Dear colleague,

The moment of a random ferromagnetic alloy follows from counting electrons in one spin channel, provided that something pins that count. The six problems below build the rule and then apply it to Co₂MnSi and NiMnSb.

Conventions: N↑ and N↓ are the numbers of majority and minority valence electrons, per atom in Problems 1 to 4 and per formula unit in Problems 5 and 6. Z is their sum. The moment m is in Bohr magnetons and contains spin alone, with g = 2. All states are at zero temperature.

PROBLEM 1. Two ways to write the moment

Express m through Z and one spin count. What does a single solute atom do to m if it brings ΔZ = Z_solute − Z_host extra valence electrons?

Solution. From m = N↑ − N↓ and Z = N↑ + N↓,

m = 2·N↑ − Z = Z − 2·N↓.

The alloy stays neutral, so the changes caused by the solute obey ΔN↑ + ΔN↓ = ΔZ. Hence

Δm = 2ΔN↑ − ΔZ = ΔZ − 2ΔN↓.

This is the spin-resolved Friedel rule. Every slope below comes from finding which ΔN is fixed.

PROBLEM 2. The strong ferromagnet

Let all five majority d orbitals per atom be full, and let the majority sp states hold an assumed 0.3 electrons per atom at every composition. Find m and its slope with solute fraction x.

Solution. The majority count is N↑ = 5 + 0.3, so

m = 10.6 − Z_av, with Z_av = Z_host + xΔZ.

Since N↑ does not depend on x, dm/dx = −ΔZ. A solute with more valence electrons than the host lowers the moment, because the extra electrons enter the minority channel.

PROBLEM 3. When does a solute remove a majority state?

Take one majority d orbital per site. The host has a semi-elliptic local density of states, centred at zero energy with half-width w. The solute raises its own orbital by V > 0 and leaves the hopping unchanged. The Fermi energy E_F lies above the host d band. How many states below E_F are lost?

Solution. Let G(E) be the host's local Green function, the integral of ρ(ε)/(E − ε) over the band, with E given a vanishing positive imaginary part. For one altered site,

det(E − H) = det(E − H₀) · [1 − V G(E)].

The density of states is −(1/π) times the imaginary part of d ln det(E − H)/dE. Integrating the change from far below the band gives

ΔN(E) = −(1/π) arg[1 − V G(E)],

where the phase starts from zero far below the band.

For the semi-ellipse, write E = w cos φ inside the band. Then G = (2/w) exp(−iφ), and

1 − V G = 1 − a exp(−iφ), with a = V/(w/2).

At the bottom of the band (φ = π) this is 1 + a, with phase zero. Inside the band its imaginary part, a sin φ, is positive, so the phase stays between 0 and π. At the top (φ = 0) it is 1 − a. There are two outcomes:

• V < w/2: the phase returns to zero, and ΔN = 0.
• V > w/2: the phase ends at π, and ΔN = −1.

In the second case the missing state sits above the band, where V G(E) = 1. Above the band G obeys w²G²/4 − EG + 1 = 0, so the state lies at

E_b = V + (w/2)²/V.

For an assumed V = 1.2 w this is E_b = 1.41 w. The state is empty if w < E_F < E_b.

At the top of the host band the curve for the smallest V is back at zero, while the other two have reached −1 and stay there until E passes E_b. The plot shows ΔN(E) for one altered site at three values of V, with the half-width w and the hopping held fixed. The step back to zero is the missing state, which lies higher for the larger V.

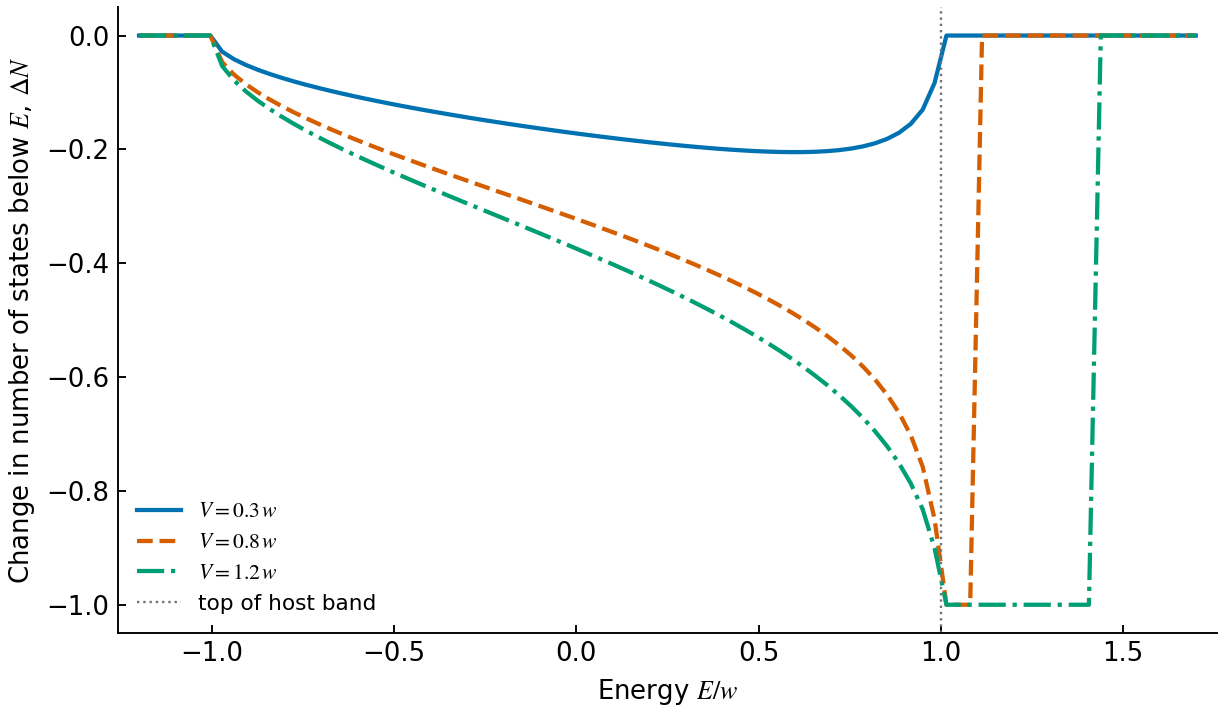

Now treat the five d orbitals as independent copies of this model. A solute whose majority d states are all pushed above E_F has ΔN↑ = −5, with the sp count unchanged as in Problem 2.

PROBLEM 4. The second slope, also at finite concentration

Find dm/dx for such solutes. Then show that the count remains linear in x for any arrangement of the atoms if V > 2w and E_F lies between w and V − w.

Solution. Problem 1 with ΔN↑ = −5 gives

dm/dx = −(10 + ΔZ).

For finite x, write the Hamiltonian of one orbital on N sites as H₀ + VP, where P projects onto the xN solute sites. The levels of VP are 0, occurring (1 − x)N times, and V, occurring xN times. All levels of H₀ lie between −w and w. By Weyl's inequality, adding H₀ moves each level of VP, taken in order, by at most w. So (1 − x)N levels lie at or below w, and xN levels lie at or above V − w. No arrangement of the solutes alters these numbers, so averaging over arrangements does not alter them either. With five orbitals,

N↑ = 5(1 − x) + 0.3,
m = 10.6 − Z_host − x(10 + ΔZ).

As an example, take a model host with Z_host = 10 and a solute with ΔZ = −4, at x = 0.05:

• Majority d states kept below E_F: slope +4, m = 0.80.
• Majority d states pushed above E_F: slope −6, m = 0.30.

The same ΔZ gives slopes of opposite sign, so the sign of your measured slope would tell these two cases apart.

PROBLEM 5. A gap in the minority channel

Suppose now that E_F lies in a minority gap throughout the Brillouin zone. Count the filled minority bands in a model of an ordered full Heusler crystal X₂MnA and of a half Heusler crystal XMnA, where A is the main-group atom.

Solution. With a gap, the number of filled bands is the same at every wavevector, so counting at zero wavevector suffices. I assume that A contributes one s and three p bands, all filled, and I leave out their coupling to the d orbitals. Energies are measured from E_F. The assumed minority d levels are 0 on X and M > 0 on Mn.

Half Heusler. At zero wavevector, cubic symmetry lets each Mn d orbital couple to its partner on X, with strength t. The two levels have product −t², so one is filled and one is empty. Five orbitals give 5 filled d bands, and

N↓ = 4 + 5 = 9.

Full Heusler. The two X atoms are mirror images through the Mn site, and they couple to each other with strength h. For each type of d orbital:

• The odd combination of the X orbitals does not couple to Mn, whose d orbitals are even. Its energy is −h.
• The even combination, at energy h, couples to Mn with strength √2 t. The two resulting levels have product hM − 2t². If 2t² > hM, one is filled and one is empty.

I assume M = 1.5 t, with h = 0.4 t for the three orbitals xy, yz, zx and h = −0.4 t for the other two. The levels, in units of t, are then:

• each of the three: −0.567, −0.400, 2.47
• each of the two: −1.15, 0.400, 2.25

Two levels are filled for each of the three orbitals, and one for each of the two. That makes 3·2 + 2·1 = 8 filled d bands, and

N↓ = 4 + 8 = 12.

Inserting these counts into m = Z − 2·N↓ gives

full Heusler: m = Z − 24
half Heusler: m = Z − 18

PROBLEM 6. Co₂MnSi and NiMnSb

Assume that both crystals are ordered and have the minority gap and band counts of Problem 5. Predict their moments, the saturation magnetisation per mass, and the effect of replacing a fraction y of the Mn in Co₂MnSi by Fe.

Solution. The valence counts are Co 9, Mn 7, Si 4, Ni 10, Sb 5 and Fe 8.

Co₂MnSi: Z = 2·9 + 7 + 4 = 29, so m = 5 per formula unit.
NiMnSb: Z = 10 + 7 + 5 = 22, so m = 4 per formula unit.

To compare with a magnetometer reading, multiply m by the Bohr magneton and divide by the mass of the formula unit. With atomic masses of 58.933 (Co), 54.938 (Mn), 28.085 (Si), 58.693 (Ni) and 121.76 (Sb) amu, the saturated values are

Co₂MnSi: 139 A m²/kg
NiMnSb: 94.9 A m²/kg

For the Fe substitution, ΔZ = 1. If the gap survives with E_F inside it, N↓ stays at 12. Then ΔN↓ = 0, and Problem 1 gives

dm/dy = +ΔZ = +1 per formula unit.

If N↑ were fixed instead, as in Problem 2, the slope would be −1. A measured slope of −1 would therefore contradict the assumption that the minority count stays fixed. A slope of +1 agrees with it: each added electron goes into the majority channel.